# Creeping and inviscid limits of showerhead flow

**Statement.** Gas enters a gap of height $H$ through a showerhead, normal to its face and with uniform speed $V$, and leaves radially over a wafer. Let $z$ be the height above the wafer, $s=z/H$, and $\mathrm{Re}=VH/\nu$ with kinematic viscosity $\nu$. The downward speed $Vf(s)$ obeys

$$f\to 3s^2-2s^3\quad(\mathrm{Re}\to0),\qquad f\to 2s-s^2\quad(\mathrm{Re}\to\infty).$$

**Premises.** The flow is steady, axisymmetric and free of swirl. Density $\rho$ and viscosity $\mu=\rho\nu$ are constant. The axial velocity does not depend on the radius $r$. Both faces impose no slip, and the wafer takes up no net volume of gas. Primes on $f$ denote derivatives with respect to $s$.

## Comment 1: where the factor 2 enters

The axial velocity, positive upwards, is $w=-Vf(s)$. Continuity reads

$$\frac1r\frac{\partial(ru)}{\partial r}+\frac{\partial w}{\partial z}=0 .$$

Integrating from the axis, where $ru=0$, gives the radial velocity

$$u=\frac{rV}{2H}f'(s).$$

The conditions on the faces become

$$f(0)=0,\quad f'(0)=0,\quad f(1)=1,\quad f'(1)=0 .$$

The last one says that the gas enters without radial velocity.

## Comment 2: why the pressure supplies a constant

Let $p$ be the pressure with the potential of gravity absorbed. In the axial momentum equation, $\rho w\,\partial_z w=-\partial_z p+\mu\,\partial_z^2w$, every term except the pressure term depends on $z$ alone. Hence $\partial_zp$ does too, and $p=P(z)+Q(r)$.

Since $u$ is proportional to $r$, the radial part of its viscous term vanishes: $\partial_r[r^{-1}\partial_r(ru)]=0$. The radial momentum equation is therefore

$$u\,\partial_ru+w\,\partial_zu=-\frac1\rho\frac{dQ}{dr}+\nu\,\partial_z^2u .$$

Insert $u$ and $w$ and multiply by $4H^2/(V^2r)$:

$$f'^2-2ff''=K+\frac{2}{\mathrm{Re}}f''',\qquad K=-\frac{4H^2}{\rho V^2r}\frac{dQ}{dr}. \tag{1}$$

$K$ depends on $r$ at most, while the other terms depend on $s$ at most. So $K$ is a constant. The third-order equation has four boundary conditions, and the fourth one fixes $K$.

## Comment 3: one differentiation removes the constant

Differentiate (1). The two terms $2f'f''$ cancel, which leaves

$$f''''=-\mathrm{Re}\,f f'''. \tag{2}$$

This is a linear first-order equation for $f'''$ once $f$ is regarded as known. Its integral is

$$f'''(s)=-A\,E(s),\qquad E(s)=\exp\!\left(-\mathrm{Re}\int_0^s f\,d\sigma\right), \tag{3}$$

with a constant $A$. Three integrations with $f(0)=f'(0)=0$ and $B=f''(0)$ give

$$f(s)=\frac{B s^2}{2}-\frac A2\int_0^s(s-t)^2E(t)\,dt .$$

The condition $f'(1)=0$ yields $B=A\int_0^1(1-t)E\,dt$. Then $f(1)=1$ yields

$$A=\frac{2}{\int_0^1t(1-t)E(t)\,dt}>0 . \tag{4}$$

## Comment 4: bounds that hold at every Reynolds number

By (3) and (4), $f'''<0$, so $f'$ is concave. It vanishes at both ends and is therefore positive between them. Hence $f$ rises from 0 to 1, and $0\le f\le1$.

Let $M$ be the maximum of $f'$. The area under $f'$ is $f(1)-f(0)=1$.

- The graph lies below the height $M$ on an interval of unit length, so $M\ge1$.
- By concavity the graph lies above a triangle of height $M$ and unit base, so $M/2\le1$.

Thus $f'\le2$ and $f\le2s$. The two sides of the same triangle also give $f'\ge\min(s,1-s)$, hence $f\ge s^2/2$ for $s\le1/2$.

## Comment 5: a solution exists

Take any continuous function with values between 0 and 1, form $E$ from it, and construct a new $f$ from the formulas of Comment 3. The argument of Comment 4 uses $E>0$ and the boundary conditions, so the new function again satisfies $0\le f\le1$ and $0\le f'\le2$.

The map is continuous, because the denominator in (4) is at least $e^{-\mathrm{Re}}/6$. Its images are bounded and equicontinuous, so they lie in a compact set. Schauder's theorem then supplies a fixed point. It satisfies (3), hence (2), and integrating (2) back gives (1) with some constant $K$. The limits below hold for every such solution.

## Comment 6: the creeping limit, with an error bound

At $\mathrm{Re}=0$, $E=1$ and (4) gives $A=12$. Then $B=6$, and the profile is

$$f_0=3s^2-2s^3 .$$

For $\mathrm{Re}>0$ put $d=f-f_0$. Both profiles meet the same four conditions, so $d$ and $d'$ vanish at both ends. Since $f_0''''=0$, equations (2) and (3) give

$$d''''=\mathrm{Re}\,A f E\ge0 .$$

With these end conditions, $d(s)=\int_0^1G(s,t)\,d''''(t)\,dt$, where

$$G(s,t)=\tfrac16s^2(1-t)^2\,[\,3(t-s)+2s(1-t)\,]\qquad(s\le t),$$

and $G(s,t)=G(t,s)$ for $s>t$. Both terms in the bracket are nonnegative, so $G\ge0$ and $d\ge0$.

For the upper bound, $f\le1$ gives $E\ge e^{-\mathrm{Re}}$, and (4) gives $A\le12e^{\mathrm{Re}}$. Hence $d''''\le12\,\mathrm{Re}\,e^{\mathrm{Re}}$. A unit load produces $\int_0^1G\,dt=s^2(1-s)^2/24$. Therefore

$$0\le f(s)-(3s^2-2s^3)\le\tfrac12\,\mathrm{Re}\,e^{\mathrm{Re}}\,s^2(1-s)^2 . \tag{5}$$

The right side tends to zero with $\mathrm{Re}$, uniformly in $s$. This proves the first limit.

## Comment 7: what dropping viscosity leaves open

Setting $1/\mathrm{Re}=0$ in (2) gives $ff'''=0$, so $f$ is quadratic wherever $f>0$. A quadratic has three coefficients and cannot meet four conditions. Keeping $f(0)=0$, $f(1)=1$ and $f'(1)=0$ gives $2s-s^2$, whose slope at the wafer is 2 instead of 0. That no-slip at the wafer is the condition to give up needs a proof, which the bounds supply.

From $f\le2s$ follows $E(t)\ge e^{-\mathrm{Re}\,t^2}$. On $0\le t\le1/2$ we have $1-t\ge1/2$, so

$$\int_0^1t(1-t)E\,dt\ge\int_0^{1/2}\frac t2e^{-\mathrm{Re}\,t^2}dt=\frac{1-e^{-\mathrm{Re}/4}}{4\,\mathrm{Re}},\qquad A\le\frac{8\,\mathrm{Re}}{1-e^{-\mathrm{Re}/4}} .$$

Now fix $a$ with $0<a<1/2$. From $f\ge s^2/2$ follows $E(a)\le e^{-\mathrm{Re}\,a^3/6}$, and $E$ decreases with $s$. So on the whole interval $a\le s\le1$,

$$|f'''|\le\varepsilon=\frac{8\,\mathrm{Re}}{1-e^{-\mathrm{Re}/4}}\,e^{-\mathrm{Re}\,a^3/6}\to0\qquad(\mathrm{Re}\to\infty).$$

The exponential outweighs the linear factor. Taylor's theorem about the showerhead, with $c=-f''(1)$, gives

$$f(s)=1-\frac c2(1-s)^2+\text{remainder},\qquad|\text{remainder}|\le\varepsilon .$$

At $s=a$ the bounds $0\le f(a)\le2a$ enclose the coefficient:

$$1-2a-\varepsilon\le\frac c2(1-a)^2\le1+\varepsilon .$$

Let $\mathrm{Re}\to\infty$ first and $a\to0$ afterwards. Since $c$ does not depend on $a$, it follows that $c\to2$. Thus, at every fixed $s>0$,

$$f(s)\to1-(1-s)^2=2s-s^2 .$$

## Comment 8: the downward speed converges up to the wafer, the radial velocity outside a wall layer

Close to the wafer, $f$ and $2s-s^2$ both lie between 0 and $2s$, so they differ by at most $2s$. Together with Comment 7 this makes the convergence of the downward speed uniform over the whole gap, wafer included.

The radial velocity behaves differently. At fixed $s>0$ the same Taylor expansion gives $f'\to2-2s$, but $f'(0)=0$ at every $\mathrm{Re}$. Hence

$$u\to\frac{rV}{H}(1-s)\qquad(\mathrm{Re}\to\infty)$$

at every fixed $s>0$, while $u=0$ at the wafer itself. The limit of $u$ thus holds outside a wall layer, which becomes thinner than any fixed fraction of $H$ as $\mathrm{Re}\to\infty$.

The length scale of the layer follows from (2). Put $s=\eta/\sqrt{\mathrm{Re}}$ and $f=\varphi(\eta)/\sqrt{\mathrm{Re}}$, which keeps the slope $f'=d\varphi/d\eta$ unchanged. Equation (2) becomes $\varphi''''+\varphi\varphi'''=0$, with primes now for $\eta$, and contains no Reynolds number. The unit of $\eta$ is the height $H/\sqrt{\mathrm{Re}}=\sqrt{\nu H/V}$.

## Comment 9: the quadratic belongs to radial outflow

Let the gas leave along one Cartesian direction $x$ instead. Continuity then gives $u=xVf'/H$, and the inviscid balance is $f'^2-ff''=\text{constant}$. Its derivative is $f'f''-ff'''=0$, without the cancellation of Comment 3. The function $\sin(\pi s/2)$ satisfies this equation and the three retained conditions; $2s-s^2$ does not satisfy the equation.

## Comment 10: illustration for a tungsten reactor

Consider the carrier gas of a tungsten reactor as a model: argon and hydrogen without precursor, at 40 Torr and a uniform 600 K, with an argon mole fraction of 0.3. The gap is 8 mm and the injection speed at these conditions is 80 mm/s. The viscosity of the mixture is an assumed 2.5 × 10⁻⁵ Pa s, so the results are those of the model.

With the mean molecular mass $\bar m=x_{\mathrm{Ar}}m_{\mathrm{Ar}}+(1-x_{\mathrm{Ar}})m_{\mathrm{H_2}}$, the ideal-gas law gives

$$\rho=\frac{p\,\bar m}{k_BT},\qquad\mathrm{Re}=\frac{\rho VH}{\mu}.$$

The density is 0.0143 kg/m³ and the Reynolds number is 0.367.

At mid-gap, $s=1/2$, the creeping profile gives the downward speed $V/2$, and (5) bounds the true value for this model:

$$\frac V2\le Vf(\tfrac12)\le V\left(\frac12+\frac{\mathrm{Re}\,e^{\mathrm{Re}}}{32}\right).$$

| Mid-gap downward speed | mm/s |
|---|---|
| creeping limit, also the lower bound | 40 |
| upper bound from (5) | 41.3 |
| inviscid limit, $V(2s-s^2)$ at $s=1/2$ | 60 |

The inviscid value lies above the permitted interval. At this operating point the creeping profile gives the mid-gap speed to within 3.3 % of its own value.

Everywhere between the two faces the inviscid profile lies above the narrow band that (5) permits, so the mid-gap comparison is typical of the whole gap. The curves give the downward speed $Vf$ against $s$ at $V=$ 80 mm/s, with the upper bound evaluated at $\mathrm{Re}=$ 0.367. Near the wafer the creeping profile and the upper bound start with zero slope, whereas the inviscid profile rises linearly.

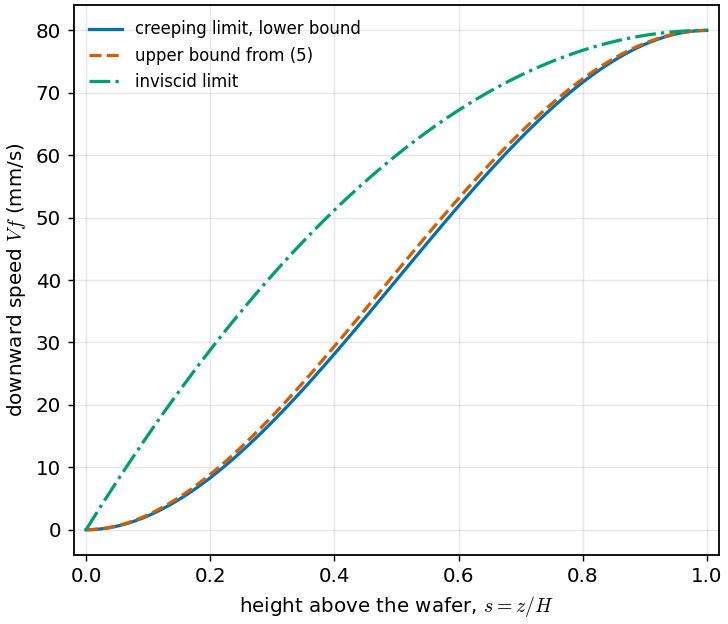

